# Appendix A. Topological magnetoelectric and Witten effects

## A.1 Premises and conventions

SI units are used. The electron has charge $-e$ with $e>0$, Planck's constant is $h=2\pi\hbar$, and the flux quantum is $\Phi_0=h/e$. The fields derive from potentials, $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$, so that away from magnetic charges

$$\nabla\cdot\mathbf B=0,\qquad \nabla\times\mathbf E+\partial_t\mathbf B=0. \tag{A1}$$

The derivation rests on four premises.

**Premise 1 (gap).** The medium is a band insulator at zero temperature. Its bulk and the interfaces considered are gapped, the chemical potential lies in the gap, and the electrons follow the applied fields adiabatically.

**Premise 2 (action).** The long-wavelength fields are governed by the action $S=\int d^3r\,dt\,\mathcal L$ with

$$\mathcal L=\frac{\epsilon E^2}{2}-\frac{B^2}{2\mu}+\kappa\theta\,\mathbf E\cdot\mathbf B-\rho_f\phi+\mathbf j_f\cdot\mathbf A,\qquad \kappa=\frac{e^2}{2\pi h}. \tag{A2}$$

Here $\epsilon=\epsilon_0\epsilon_r$ and $\mu$ are scalars that contain the ordinary dielectric and magnetic response, and $\rho_f$ and $\mathbf j_f$ are the free sources. The dimensionless angle $\theta$ is zero in vacuum, is constant in a homogeneous bulk, and varies across interfaces. The third term of (A2) is called $\mathcal L_\theta$ and its action $S_\theta$.

**Premise 3 (flux quantization).** Electron wave functions are single valued up to gauge transformations. By Dirac's quantization condition, the electromagnetic flux through a closed two-dimensional surface in space or in space-time is then an integer multiple of $\Phi_0$.

**Premise 4 (phase).** In a sample without boundaries, $\theta$ enters physical amplitudes through the factor $\exp(iS_\theta/\hbar)$. Two values of $\theta$ that give the same factor for all allowed fields describe the same bulk.

## A.2 Periodicity and quantization of the angle

We first show that $\mathbf E\cdot\mathbf B$ is a total derivative. Insert $\partial_t\mathbf A=-\mathbf E-\nabla\phi$ and Faraday's law into the time derivative of $\mathbf A\cdot\mathbf B$, and use $\nabla\cdot(\mathbf E\times\mathbf A)=\mathbf A\cdot\nabla\times\mathbf E-\mathbf E\cdot\mathbf B$ together with $\nabla\cdot\mathbf B=0$:

$$\begin{aligned}\partial_t(\mathbf A\cdot\mathbf B)&=-(\mathbf E+\nabla\phi)\cdot\mathbf B-\mathbf A\cdot\nabla\times\mathbf E\\&=-2\,\mathbf E\cdot\mathbf B-\nabla\cdot(\phi\mathbf B+\mathbf E\times\mathbf A).\end{aligned} \tag{A3}$$

Now take constant $\theta$ in a periodic box with edges $L_x,L_y,L_z$ and volume $V$, and let the fields have period $T$ in time. Split them into their averages $\bar{\mathbf E}$, $\bar{\mathbf B}$ and a remainder that derives from periodic potentials. By (A3), the product of the two remainders integrates to zero. The cross terms vanish as well, because each remainder has zero average. The averages therefore determine $S_\theta$.

The plane normal to direction $i$ is a closed surface of area $V/L_i$. The plane spanned by direction $i$ and time is a closed surface of area $L_iT$. Premise 3 applied to both gives

$$\bar B_i\,\frac{V}{L_i}=n_i\Phi_0,\qquad \bar E_i\,L_iT=l_i\Phi_0,$$

with integers $n_i$ and $l_i$. Since $\kappa\Phi_0^2=h/2\pi=\hbar$,

$$S_\theta=\kappa\theta\,VT\,\bar{\mathbf E}\cdot\bar{\mathbf B}=\hbar\theta\nu,\qquad \nu=\sum_i l_in_i. \tag{A4}$$

The number $\nu$ can be any integer, so the phase factor $e^{i\theta\nu}$ has period $2\pi$ in $\theta$. By Premise 4, the bulk defines $\theta$ modulo $2\pi$.

Time reversal keeps $\mathbf E$ and reverses $\mathbf B$, so it maps a medium with angle $\theta$ onto one with angle $-\theta$. The same holds for time reversal followed by a translation, because a translation leaves uniform fields unchanged. A bulk that is invariant under either operation must satisfy $\theta\equiv-\theta$ modulo $2\pi$, that is,

$$\theta\equiv0\quad\text{or}\quad\theta\equiv\pi\pmod{2\pi}. \tag{A5}$$

The class $\theta\equiv\pi$ is called topological.

## A.3 Polarization and magnetization

Let $\theta$ now depend on position and time, and vary the potentials by amounts that vanish at infinity. The fields change by $\delta\mathbf E=-\nabla\delta\phi-\partial_t\delta\mathbf A$ and $\delta\mathbf B=\nabla\times\delta\mathbf A$, and

$$\delta S_\theta=\int d^3r\,dt\,\left(\mathbf P\cdot\delta\mathbf E+\mathbf M\cdot\delta\mathbf B\right),$$

where $\mathbf P=\partial\mathcal L_\theta/\partial\mathbf E$ and $\mathbf M=\partial\mathcal L_\theta/\partial\mathbf B$ are

$$\boxed{\;\mathbf P=\frac{\theta e^2}{2\pi h}\,\mathbf B,\qquad \mathbf M=\frac{\theta e^2}{2\pi h}\,\mathbf E.\;} \tag{A6}$$

To identify these vectors, integrate by parts:

$$\delta S_\theta=\int d^3r\,dt\,\left[(\nabla\cdot\mathbf P)\,\delta\phi+(\partial_t\mathbf P+\nabla\times\mathbf M)\cdot\delta\mathbf A\right].$$

By (A2), a charge density and a current density contribute $-\rho\,\delta\phi+\mathbf j\cdot\delta\mathbf A$ to the variation of $\mathcal L$. The $\theta$ term thus acts as the sources

$$\rho_\theta=-\nabla\cdot\mathbf P,\qquad \mathbf j_\theta=\partial_t\mathbf P+\nabla\times\mathbf M. \tag{A7}$$

These are the bound charge and bound current of a polarization $\mathbf P$ and a magnetization $\mathbf M$. Equation (A6) is the topological magnetoelectric effect: a magnetic field induces a polarization and an electric field induces a magnetization, with the same coefficient. At $\theta=\pi$ the coefficient is

$$\kappa\pi=\frac{e^2}{2h}=\alpha\epsilon_0c, \tag{A8}$$

where $\alpha=e^2/(2\epsilon_0hc)$ is the fine-structure constant.

Varying the whole action in the same way gives $\nabla\cdot\mathbf D=\rho_f$ and $\nabla\times\mathbf H-\partial_t\mathbf D=\mathbf j_f$, with

$$\mathbf D=\epsilon\mathbf E+\kappa\theta\mathbf B,\qquad \mathbf H=\frac{\mathbf B}{\mu}-\kappa\theta\mathbf E. \tag{A9}$$

Next insert (A6) into (A7) and apply the product rule. The terms in which $\theta$ is not differentiated are $-\kappa\theta\,\nabla\cdot\mathbf B$ and $\kappa\theta\,(\partial_t\mathbf B+\nabla\times\mathbf E)$, and both vanish by (A1). What remains is

$$\rho_\theta=-\kappa\,\nabla\theta\cdot\mathbf B,\qquad \mathbf j_\theta=\kappa\left(\partial_t\theta\;\mathbf B+\nabla\theta\times\mathbf E\right). \tag{A10}$$

A region of constant $\theta$ therefore carries no bound charge or current of this kind. For a static, homogeneous sample, the sources belonging to (A6) lie on its boundary.

## A.4 Hall conductance of an interface

Consider a static interface with unit normal $\hat{\mathbf n}$ pointing from medium 1 into medium 2, and let $\Delta\theta=\theta_2-\theta_1$. With $\xi$ the coordinate along $\hat{\mathbf n}$, the gradient is $\nabla\theta=\hat{\mathbf n}\,d\theta/d\xi$. Equation (A10) then involves the normal component of $\mathbf B$ and the tangential components of $\mathbf E$. These are continuous across a thin interface by (A1), so they can be taken out of the integral over $\xi$, which reduces to $\int d\xi\,(d\theta/d\xi)=\Delta\theta$. The sheet current $\mathbf K$ and the sheet charge $\Sigma$ are

$$\boxed{\;\mathbf K=\sigma_H\,\hat{\mathbf n}\times\mathbf E,\qquad \Sigma=-\sigma_H\,\hat{\mathbf n}\cdot\mathbf B,\qquad \sigma_H=\frac{\Delta\theta\,e^2}{2\pi h}.\;} \tag{A11}$$

The result is independent of the profile of $\theta$ within the interface. The first relation fixes the sign convention for the Hall conductance. For $\hat{\mathbf n}=\hat{\mathbf z}$ and $K_i=\sum_j\sigma_{ij}E_j$, it means $\sigma_H=\sigma_{yx}=-\sigma_{xy}$. Reversing $\hat{\mathbf n}$ also reverses $\Delta\theta$ and leaves $\mathbf K$ and $\Sigma$ unchanged.

The relative sign of $\mathbf K$ and $\Sigma$ is the one that conserves charge. For $\hat{\mathbf n}=\hat{\mathbf z}$, Faraday's law gives

$$\partial_xK_x+\partial_yK_y=-\sigma_H(\nabla\times\mathbf E)_z=\sigma_H\,\partial_tB_z=-\partial_t\Sigma.$$

When the flux through a patch of the interface is raised, the Hall current driven by the induced electric field thus delivers the charge given by (A11).

The two bulks fix $\Delta\theta$ modulo $2\pi$, and hence $\sigma_H$ modulo $e^2/h$. By the theorem of Thouless, Kohmoto, Nightingale and den Nijs, a two-dimensional band insulator has a Hall conductance that is an integer multiple of $e^2/h$. Attaching such a layer to the interface shifts $\Delta\theta$ by a multiple of $2\pi$ without changing either bulk. The integer is therefore a property of the interface. For a topological bulk facing vacuum,

$$\sigma_H=\left(n+\tfrac12\right)\frac{e^2}{h},\qquad n\in\mathbb Z. \tag{A12}$$

This value is nonzero for every $n$, and a Hall conductance is odd under time reversal. A surface of the topological bulk that satisfies Premise 1 must consequently break time reversal. Equation (A6) describes a finite sample with a single value of $\theta$ when all its faces are gapped and select the same branch of $\theta$.

## A.5 Charge bound to a magnetic monopole

Place a monopole with outward flux $\Phi$ in a vacuum cavity inside a medium of constant angle $\theta$. By Premise 3, $\Phi=n_m\Phi_0$ with integer $n_m$. Since the angle vanishes where $\nabla\cdot\mathbf B\neq0$, equation (A10) continues to hold.

For a spherical cavity centred on the monopole, $\mathbf B=\Phi\,\hat{\mathbf r}/4\pi r^2$. Let the profile $\tilde\theta(r)$ rise from zero to $\theta$ across the cavity wall. The charge in the wall is

$$Q_\theta=-\kappa\int_0^\infty 4\pi r^2\,dr\,\frac{d\tilde\theta}{dr}\,\frac{\Phi}{4\pi r^2}=-\kappa\theta\Phi.$$

The electric field of this charge is radial, so $\nabla\tilde\theta\times\mathbf E=0$. No current flows, and the assumed magnetic field is self-consistent.

For a cavity of arbitrary shape, apply Gauss's theorem to (A7) on a closed surface that lies in the medium and surrounds the cavity:

$$Q_\theta=-\oint\mathbf P\cdot d\mathbf S=-\kappa\theta\oint\mathbf B\cdot d\mathbf S=-n_m\frac{\theta e}{2\pi}. \tag{A13}$$

The charge depends neither on the size and shape of the cavity nor on the position of the monopole within it. It stays attached to the monopole as the cavity shrinks.

Electrons added to or removed from the cavity contribute a free charge $ne$ with integer $n$. The total charge bound to the monopole, defined by $Q=\oint\epsilon\mathbf E\cdot d\mathbf S$ so that ordinary dielectric screening is kept in $\epsilon$, is

$$\boxed{\;Q=e\left(n-n_m\frac{\theta}{2\pi}\right).\;} \tag{A14}$$

This is the Witten effect. A shift $\theta\to\theta+2\pi$ is compensated by $n\to n+n_m$, so the set of allowed charges has the periodicity found in Section A.2. A monopole of flux $h/e$ binds the charge $-\theta e/2\pi$ modulo $e$. At $\theta=\pi$ its allowed charges are $(n-\tfrac12)e$, and their smallest magnitude is $e/2$.

In a finite sample the same flux leaves through the outer surface, where $\Delta\theta=-\theta$ along the outward normal. By (A11), that surface carries the charge $+\kappa\theta\Phi$, which cancels (A13). The total charge of the sample thus remains an integer multiple of $e$.

## A.6 A layered antiferromagnetic film

Consider a model film of $N$ layers of thickness $a$, filling $0<z<d$ with $d=Na$. Layer $j=1,\dots,N$ is magnetized along $\eta(-1)^{j-1}\hat{\mathbf z}$, where $\eta=\pm1$ labels the two antiferromagnetic states. The order is held fixed in the applied fields. The infinite stack is invariant under time reversal followed by a translation through one layer, so (A5) applies to it.

Assume that the top and bottom faces are uncoupled thin sheets, that each carries one Dirac cone, and that no other states contribute to their Hall conductance. The Hamiltonian of a face is

$$H=\zeta\hbar v\,(k_xs_y-k_ys_x)+m\,s_z. \tag{A15}$$

Here $s_x,s_y,s_z$ are Pauli matrices, $v$ is the velocity, and $\zeta=+1$ on the top and $-1$ on the bottom. The exchange energy $m$ equals $+m_0$ or $-m_0$, with $m_0>0$, according to whether the adjacent layer is magnetized up or down. The chemical potential lies in the gap between $-m_0$ and $m_0$.

### Hall conductance of one face

Let $|u\rangle$ be the lower-band state and $\Omega$ the curl of its Berry connection $i\langle u|\nabla_{\mathbf k}u\rangle$. An electric field gives an electron the anomalous velocity $(e/\hbar)\,\mathbf E\times\Omega\hat{\mathbf z}$. Multiplying by $-e$ and summing over the filled band yields $\mathbf K=\sigma_H\hat{\mathbf z}\times\mathbf E$ with

$$\sigma_H=\frac{e^2}{h}\int\frac{d^2k}{2\pi}\,\Omega.$$

Write $H=\mathbf g\cdot\mathbf s$ with $\mathbf g=(-\zeta\hbar vk_y,\;\zeta\hbar vk_x,\;m)$. The two-band formula for the Berry curvature of the lower band gives

$$\Omega=\frac{\mathbf g\cdot(\partial_{k_x}\mathbf g\times\partial_{k_y}\mathbf g)}{2|\mathbf g|^3}=\frac{m\hbar^2v^2}{2\,(m^2+\hbar^2v^2k^2)^{3/2}},$$

which is independent of $\zeta$. The radial integral is elementary:

$$\sigma_H=\frac{e^2}{h}\left[-\frac{m}{2\sqrt{m^2+\hbar^2v^2k^2}}\right]_{k=0}^{\infty}=\operatorname{sgn}(m)\,\frac{e^2}{2h}. \tag{A16}$$

This has the form (A12), so the model belongs to the topological class.

### Charge of one face in a magnetic field

The sheet charge can be found independently by counting Landau levels. For $B_z>0$, with purely orbital coupling, replace $\hbar\mathbf k$ by $\boldsymbol\Pi=\mathbf p+e\mathbf A$, for which $[\Pi_x,\Pi_y]=-i\hbar eB_z$. The operator $b=(\Pi_x-i\Pi_y)/\sqrt{2\hbar eB_z}$ obeys $[b,b^\dagger]=1$, and

$$H=\begin{pmatrix}m&-i\zeta\hbar\omega\,b\\ i\zeta\hbar\omega\,b^\dagger&-m\end{pmatrix},\qquad \hbar\omega=v\sqrt{2\hbar eB_z}.$$

Let $|n\rangle$ be the eigenstates of $b^\dagger b$. For $n\ge1$, the spinors $(|n-1\rangle,0)$ and $(0,|n\rangle)$ form a $2\times2$ block with energies $\pm\sqrt{m^2+n\hbar^2\omega^2}$. The spinor $(0,|0\rangle)$ is unpaired and has energy $-m$. No level enters the gap, and each level holds $eB_z/h$ states per unit area.

Take a cutoff that is symmetric in energy and keeps the total number of states independent of the field. The number of filled states is half the total plus half the excess of negative-energy over positive-energy states. The paired levels cancel in this excess, so the field changes the electron density by $\tfrac12\operatorname{sgn}(m)\,eB_z/h$. Hence

$$\Sigma=-\operatorname{sgn}(m)\,\frac{e^2}{2h}\,B_z, \tag{A17}$$

in agreement with (A11) and (A16). This count places no restriction on the ratio $\hbar\omega/m_0$.

### Even and odd layer numbers

With $\hat{\mathbf n}=\hat{\mathbf z}$ on both faces, (A16) gives for the bottom and the top

$$\sigma_H^{b}=\eta\,\frac{e^2}{2h},\qquad \sigma_H^{t}=(-1)^{N-1}\eta\,\frac{e^2}{2h}.$$

For odd $N$ the two steps of $\theta$ add up to $2\pi\eta$, and the film has the net Hall conductance $\eta e^2/h$. For even $N$ the steps cancel: $\theta$ changes from zero to $\eta\pi$ at the bottom and returns to zero at the top. Assume that the side faces are gapped and select the same branch. An even-layer film then has no net Hall conductance and obeys (A6) with $\theta=\eta\pi$.

In a perpendicular magnetic field, its faces carry $\Sigma_t=-\Sigma_b=\kappa\theta B_z$. Treat the film as an infinite slab for the electrostatics. If electrodes on the two faces are short-circuited and leave the surface gaps intact, then $E_z=0$ and each electrode acquires the charge opposite to that of its face. If the circuit is open and there is no free charge, then $D_z=0$. Equations (A8) and (A9) give the internal field and the voltage $U=\phi(d)-\phi(0)$:

$$E_z=-\frac{\kappa\theta B_z}{\epsilon}=-\eta\,\frac{\alpha cB_z}{\epsilon_r},\qquad U=-E_zd. \tag{A18}$$

An in-plane field $E_x$ instead drives the currents $K_y^{b}=-K_y^{t}=\kappa\theta E_x$, which close through the side faces. For a square flake of side $L$, the loop carries the current $\kappa\theta E_xL$ around the area $Ld$. Its magnetic moment along $x$ is $\kappa\theta E_xL^2d$, equal to $M_x$ from (A6) times the volume.

## A.7 Numerical illustration: a model of an even-layer MnBi₂Te₄ flake

We represent an even-layer MnBi₂Te₄ flake by the film of Section A.6. Its magnetic order and surface states are assumptions, and the results below belong to the model and not to the material. The assumed parameters are a layer thickness $a$ of 1.4 nm, an exchange energy $m_0$ of 25 meV, a velocity $v$ of 500 km/s and a relative permittivity $\epsilon_r$ of 20.

Take a square flake of 6 layers with a side $L$ of 10 μm, in the state $\eta=+1$. Its thickness is 8.40 nm and its angle is $\theta=\pi$. The bottom face has a Hall conductance $e^2/2h$ of 1.94 × 10⁻⁵ S, and the top face has the opposite value.

**Perpendicular magnetic field.** In a field of 1 T, the Landau energy $\hbar\omega$ is 18.1 meV, and the first paired levels lie at ±30.9 meV. The unpaired level is filled on the bottom face, where it lies at $-m_0$, and empty on the top face, where it lies at $+m_0$. The polarization (A6) is 1.94 × 10⁻⁵ C/m².

The plot below shows the unpaired level of each face and the paired levels $\pm\sqrt{m_0^2+n\hbar^2\omega^2}$ with $n=1,2$ against $B_z$, for $m_0$ = 25 meV and $v$ = 500 km/s. The paired levels are the same on both faces and move away from the gap symmetrically, while the unpaired level stays at $-m_0$ on the bottom face and at $+m_0$ on the top face. No level enters the gap, and the unpaired level alone makes the charges (A17) of the two faces opposite.

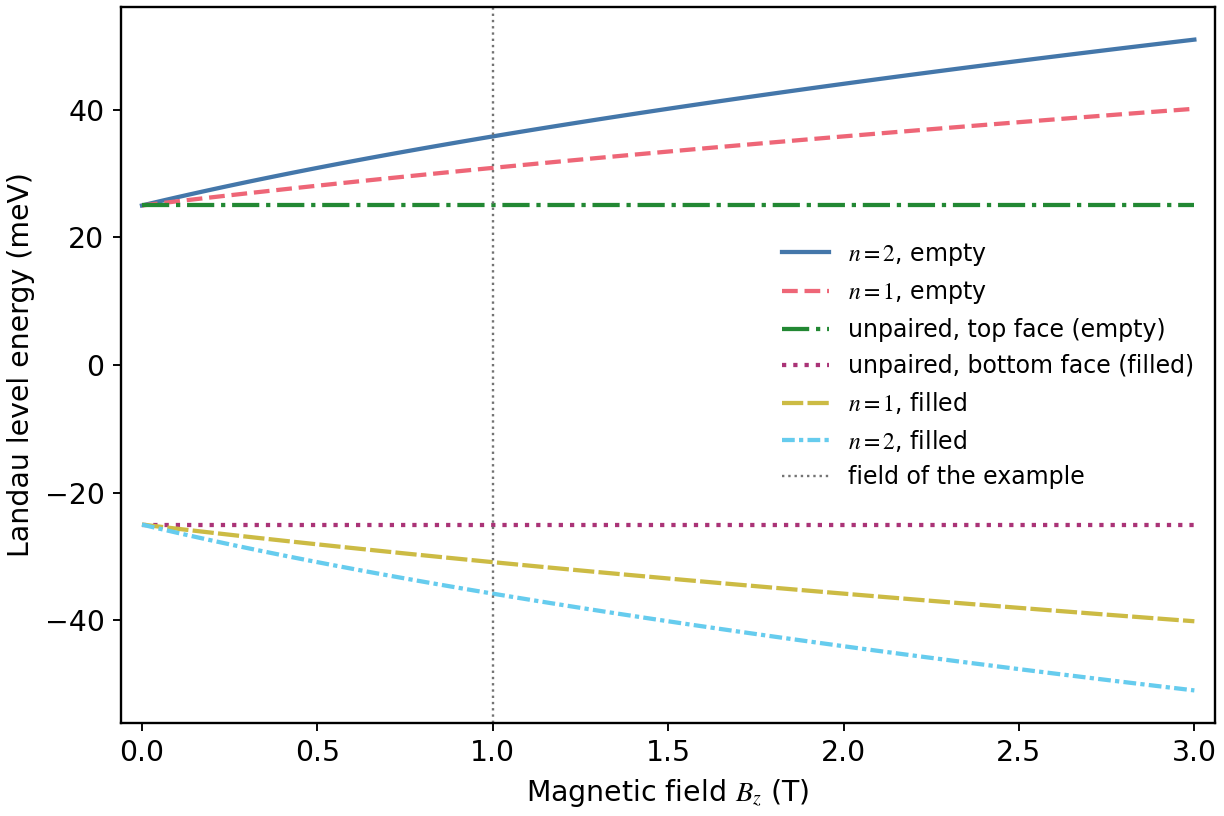

The flake is threaded by 2.42 × 10⁴ flux quanta. Each enters the medium through the bottom face as the flux of a unit monopole enters through the cavity wall. It binds $-e/2$ there, as in (A13), and $+e/2$ on the top face. The top face therefore carries 1.94 × 10⁻¹⁵ C, or 1.21 × 10⁴ elementary charges.

In open circuit, (A18) gives an internal field of magnitude 1.09 × 10⁵ V/m, directed against $\mathbf B$, and a voltage $U$ of 0.919 mV. The energy $eU$ is smaller than $m_0$, so a common chemical potential can lie in the gaps of both faces, as Premise 1 requires.

**In-plane electric field.** An internal field $E_x$ of 1000 V/m changes the electron's potential energy across the flake by 10 meV, which is also smaller than $m_0$. The two faces carry opposite sheet currents of magnitude 0.0194 A/m, and the magnetization $M_x$ has this same value. The induced moment of the flake is 1.63 × 10⁻²⁰ A m², or 1750 Bohr magnetons. In the state $\eta=-1$, the angle is $\theta=-\pi$, and the face charges, the voltage, the currents and the moment all change sign.